An argon atom excited to 3p⁵4s has two levels with total angular momentum $J=1$, and both can emit an ultraviolet photon and return to the ground state. How many times faster does the upper one, $E_+$, emit than the lower one, $E_-$? Panel (c), whose $K$ and $\zeta$ place the levels close to argon's measured ones, holds the answer, though no rate is drawn there.

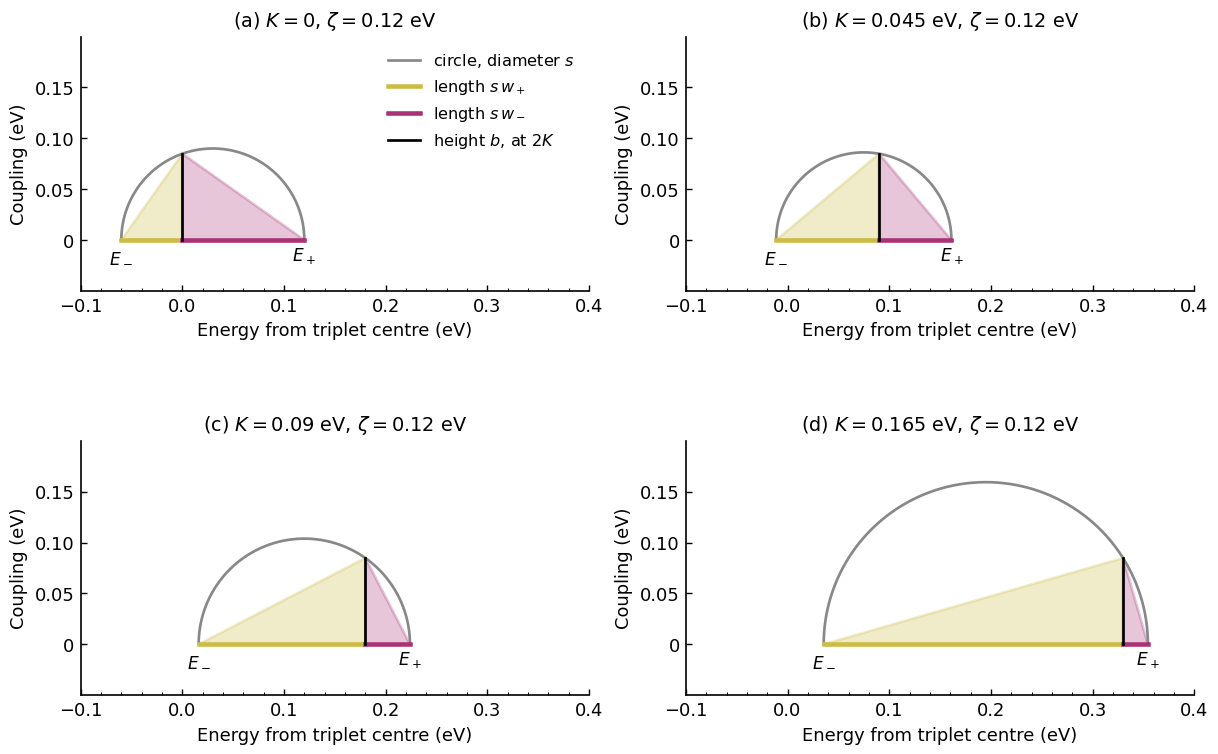

Each level is a mixture of a spin singlet and a spin triplet, coupled by the spin-orbit interaction of strength $\zeta$. Only the singlet part radiates to the ground state, because the electric dipole doesn't act on spin. The emission rate therefore scales as $w\,\omega^3$, where $w$ is the level's singlet share and $\omega$ its photon energy.

The shares can be read as lengths. Without the coupling, the singlet would lie at $2K$, where the black line stands. Spread over two levels, it keeps that mean energy, so the line divides the diameter like a balance point: yellow is proportional to $w_+$, magenta to $w_-$.

The ratio of the two bars is what we need, but the magenta one is short. Reading each end to ±0.005 eV leaves ±0.007 eV on a length, about a sixth of that bar. The semicircle offers a better route. The two shaded triangles meet at a right angle on the arc, so the height squared equals the product of the two bars, and

$$\frac{w_+}{w_-}=\left(\frac{\text{yellow length}}{\text{black height}}\right)^2 .$$

Both of these are long enough to read well:

- yellow length: 0.164 ± 0.007 eV
- black height: 0.085 ± 0.003 eV

The relative errors are 4.3% and 3.5%. Combined and doubled for the square, they give about 11%:

$$\frac{w_+}{w_-}\approx\left(\frac{0.164}{0.085}\right)^2\approx 3.7\pm0.4 .$$

The photon energies add a small correction. The triplet centre, the zero of the horizontal axis, lies about 11.6 eV above the ground state, and the levels are 0.21 eV apart. The factor $\omega^3$ thus favours the upper level by about $(1+0.21/11.6)^3\approx1.055$.

**The upper level emits about 3.9 ± 0.4 times faster than the lower.**

That error covers the reading alone, but measured argon rates also differ by a factor of about 4. To see how much rests on $K$, take the same two lengths from panel (d), where $K$ comes from a configuration-interaction calculation with single excitations and is nearly twice as large. The black height hasn't changed, but the yellow bar has grown to 0.295 eV, and it enters squared. The rate ratio rises to about 13, roughly three times what argon shows. The ratio of the two emission rates is thus a sensitive test of $K$, and it favours panel (c).